# Effective volume in bending: a strip with one flaw

## Model and conventions

A sintered glass-ceramic package strip is modelled as a rectangular beam of width $b$ and height $h$. It rests on supports a distance $L_o$ apart. Two equal line loads, a distance $L_i$ apart and centred, carry the total force $F$. Let

$$r=\frac{L_i}{L_o},\qquad 0\le r<1,\qquad V=bhL_o .$$

The case $r=0$ is three-point bending: the two loads merge into one central load $F$.

Premises:

- The strip is homogeneous and linearly elastic, and follows slender-beam theory. Its weight and the contact stresses at the rollers are left out.
- Tension is positive. Axial tension alone can trigger a flaw.
- The volume $V$ contains **one** point flaw, placed with uniform probability.
- The flaw strength $S$ is independent of position, with
$$P(S\le s)=\left(\frac{s}{s_c}\right)^m,\qquad 0\le s\le s_c,\quad m>0 .$$
- The strip breaks if the local tension reaches $S$.

Measure $x$ from midspan and $y$ from the neutral plane towards the tensile face. With $\xi=2x/L_o$ and $\eta=2y/h$, both between $-1$ and $1$,

$$\sigma=\sigma_p\,\eta\,f(\xi),\qquad f(\xi)=\min\!\left(1,\frac{1-|\xi|}{1-r}\right).$$

The moment between the loads is $F(L_o-L_i)/4$. Division by the section modulus $bh^2/6$ gives the peak stress

$$\sigma_p=\frac{3F(L_o-L_i)}{2bh^2}.$$

## Closed solution

Take $\sigma_p\le s_c$. A flaw at $(\xi,\eta)$ with $\eta>0$ breaks the strip with probability $(\sigma/s_c)^m$; a flaw with $\eta\le0$ does not break it. Averaging over position gives

$$p=\left(\frac{\sigma_p}{s_c}\right)^m\frac14\int_0^1\eta^m\,d\eta\int_{-1}^{1}f(\xi)^m\,d\xi .$$

The two integrals are

$$\int_0^1\eta^m d\eta=\frac1{m+1},\qquad
\int_{-1}^{1}f^m d\xi=2\left[r+\frac{1-r}{m+1}\right]=\frac{2(1+mr)}{m+1}.$$

Hence

$$p=\left(\frac{\sigma_p}{s_c}\right)^m\frac{V_{\rm eff}}{V},\qquad
\boxed{V_{\rm eff}=V\,\frac{1+mL_i/L_o}{2(m+1)^2}} .$$

So $V_{\rm eff}$ is the volume which, under uniform tension $\sigma_p$, would give the same breaking probability for this flaw.

Two special cases:

- Three-point bending, $r=0$: $V_{\rm eff}=V/[2(m+1)^2]$.
- Limit $r\to1$ at fixed $\sigma_p$: $V_{\rm eff}\to V/[2(m+1)]$.

**Hand case $m=1$.** The probability is proportional to the mean tension. The tensile half contributes $1/2$, the mean of $\eta$ there is $1/2$, and the mean of $f$ is $(1+r)/2$. Thus $V_{\rm eff}/V=(1+r)/8$: it is $1/8$ for $r=0$ and $3/16$ for $r=1/2$.

The exponent $m$ is varied in the plot of $V_{\rm eff}/V$, with $r$ held fixed at 0, at 1/2 and in the limit $r\to1$. All three curves fall as $m$ grows. The three-point curve falls fastest, so its ratio to each of the other two keeps shrinking.

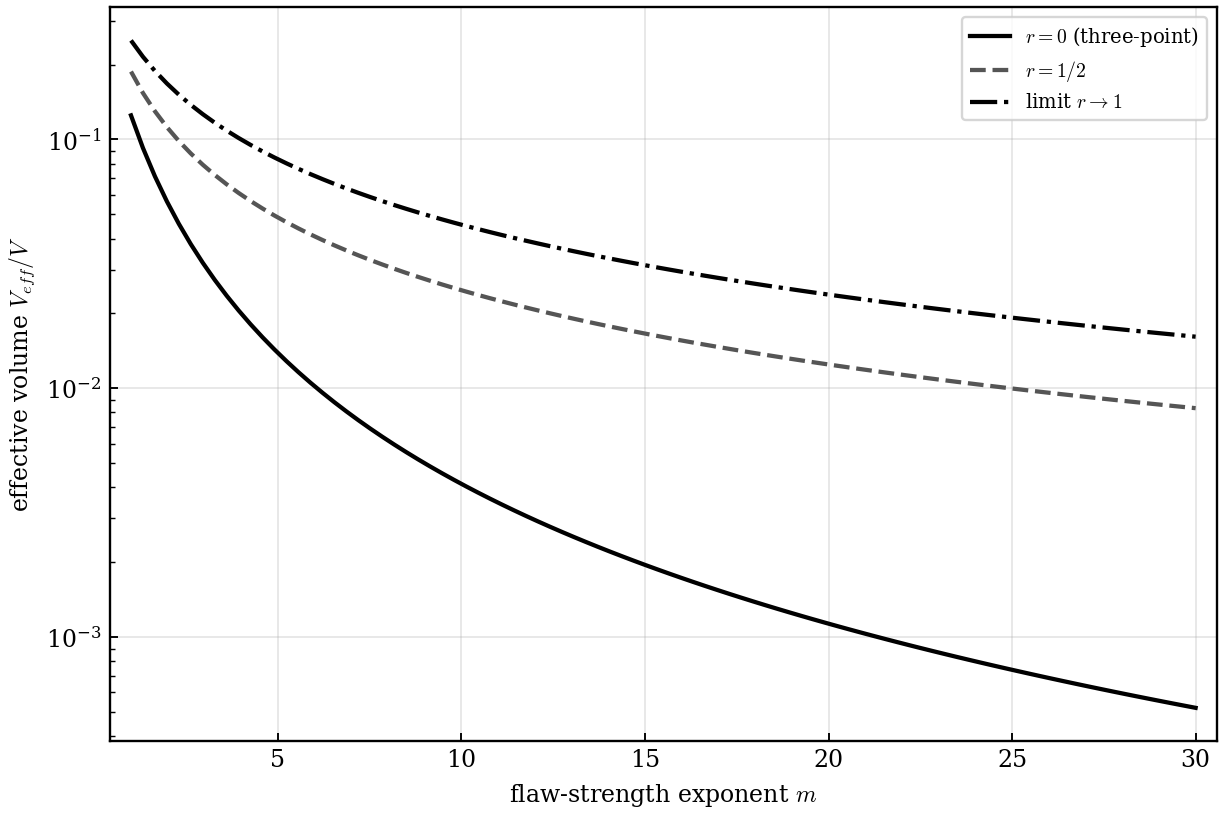

## Second route: sort the volume by stress

Let $A(t)$ be the fraction of $V$ in which $\sigma>t\sigma_p$, with $0<t<1$. Between the loads the condition is $\eta>t$. Outside them $f=u$ is uniformly distributed on $(0,1)$, and the condition is $\eta>t/u$. Therefore

$$A(t)=\frac r2(1-t)+\frac{1-r}2\int_t^1\left(1-\frac tu\right)du
=\frac12\left[1-t+(1-r)\,t\ln t\right].$$

The flaw strength, written as $S=t\sigma_p$, has density $(\sigma_p/s_c)^m\,m\,t^{m-1}$ for $t<1$. Summing over strengths gives

$$\frac{V_{\rm eff}}V=\int_0^1 m\,t^{m-1}A(t)\,dt
=\frac12\left[\frac1{m+1}-\frac{(1-r)m}{(m+1)^2}\right]
=\frac{1+mr}{2(m+1)^2}.$$

This is the boxed result again, now obtained by averaging over position first.

## Where the flaw sits when the strip breaks

The region between the loads contributes $r/[2(m+1)]$ to $V_{\rm eff}/V$. Given that the one-flaw strip has broken, the probability that its flaw lies between the loads is

$$w=\frac{r(m+1)}{1+mr}.$$

## From one flaw to the general statement

For volume flaws, the Weibull law with scale stress $\sigma_0$ and reference volume $V_0$ is

$$P_f=1-\exp\left[-\frac1{V_0}\int_{\sigma>0}\left(\frac{\sigma}{\sigma_0}\right)^m dV\right]
=1-\exp\left[-\frac{V_{\rm eff}}{V_0}\left(\frac{\sigma_p}{\sigma_0}\right)^m\right],$$

with $V_{\rm eff}=\int_{\sigma>0}(\sigma/\sigma_p)^m\,dV$.

Now let the strip hold $N$ independent flaws of the kind above, with $N$ Poisson distributed and of mean $\nu$. It survives if every flaw survives:

$$1-P_f=\sum_{N=0}^{\infty}e^{-\nu}\frac{\nu^N}{N!}(1-p)^N=e^{-\nu p}.$$

Inserting $p$ reproduces the Weibull law for $\sigma_p\le s_c$, with

$$\sigma_0=s_c,\qquad V_0=V/\nu .$$

The one-flaw model and the general law thus contain the same $V_{\rm eff}$. The flaw number changes $V_0$, not the geometric factor.

For $\sigma_p>s_c$ the two differ. Where $\sigma>s_c$, the flaw breaks with probability 1, whereas the Weibull integrand $(\sigma/s_c)^m$ exceeds 1.

## Equal failure probability

Let subscripts 3 and 4 denote three-point and four-point bending of equal strips on the same outer span. Equal $p$, and hence equal $P_f$ at the same $\nu$, requires equal $V_{\rm eff}\sigma_p^m$. With both peak stresses at most $s_c$,

$$\frac{\sigma_{p,3}}{\sigma_{p,4}}=\left(1+m\frac{L_i}{L_o}\right)^{1/m}.$$

Setting $P_f=1/2$ gives the median peak stress

$$\sigma_{\rm med}=s_c\left(\frac{V\ln2}{\nu V_{\rm eff}}\right)^{1/m},$$

provided that this value does not exceed $s_c$.

## Numbers

The model strip has $L_o=$ 40 mm, $b=$ 4 mm and $h=$ 1 mm, so $V=$ 160 mm³. Four-point bending uses $L_i=$ 20 mm. The assumed flaw parameters are $m=$ 10, $s_c=$ 300 MPa and, for the many-flaw strip, $\nu=$ 1000. The probabilities are evaluated at $\sigma_p=$ 200 MPa.

| Quantity | Three-point | Four-point |
|---|---:|---:|
| $V_{\rm eff}/V$ | 0.00413 | 0.0248 |
| $V_{\rm eff}$ (mm³) | 0.661 | 3.97 |
| One flaw: $p$ | 7.17 × 10⁻⁵ | 4.30 × 10⁻⁴ |
| Poisson flaws: $P_f$ | 0.0692 | 0.349 |
| Poisson flaws: $\sigma_{\rm med}$ (MPa) | 251 | 210 |
| Total force at $\sigma_{\rm med}$ (N) | 16.7 | 28.0 |

Both median stresses lie below $s_c$, so the closed formula applies to them.

The four-point effective volume is 6 times the three-point one. The median peak stress in three-point bending is higher by the factor 1.20. The median force is nevertheless lower there, because the three-point moment arm is longer.

In the one-flaw strip under four-point bending, a break starts between the loads with probability 0.917, although that region holds the fraction 0.500 of $V$.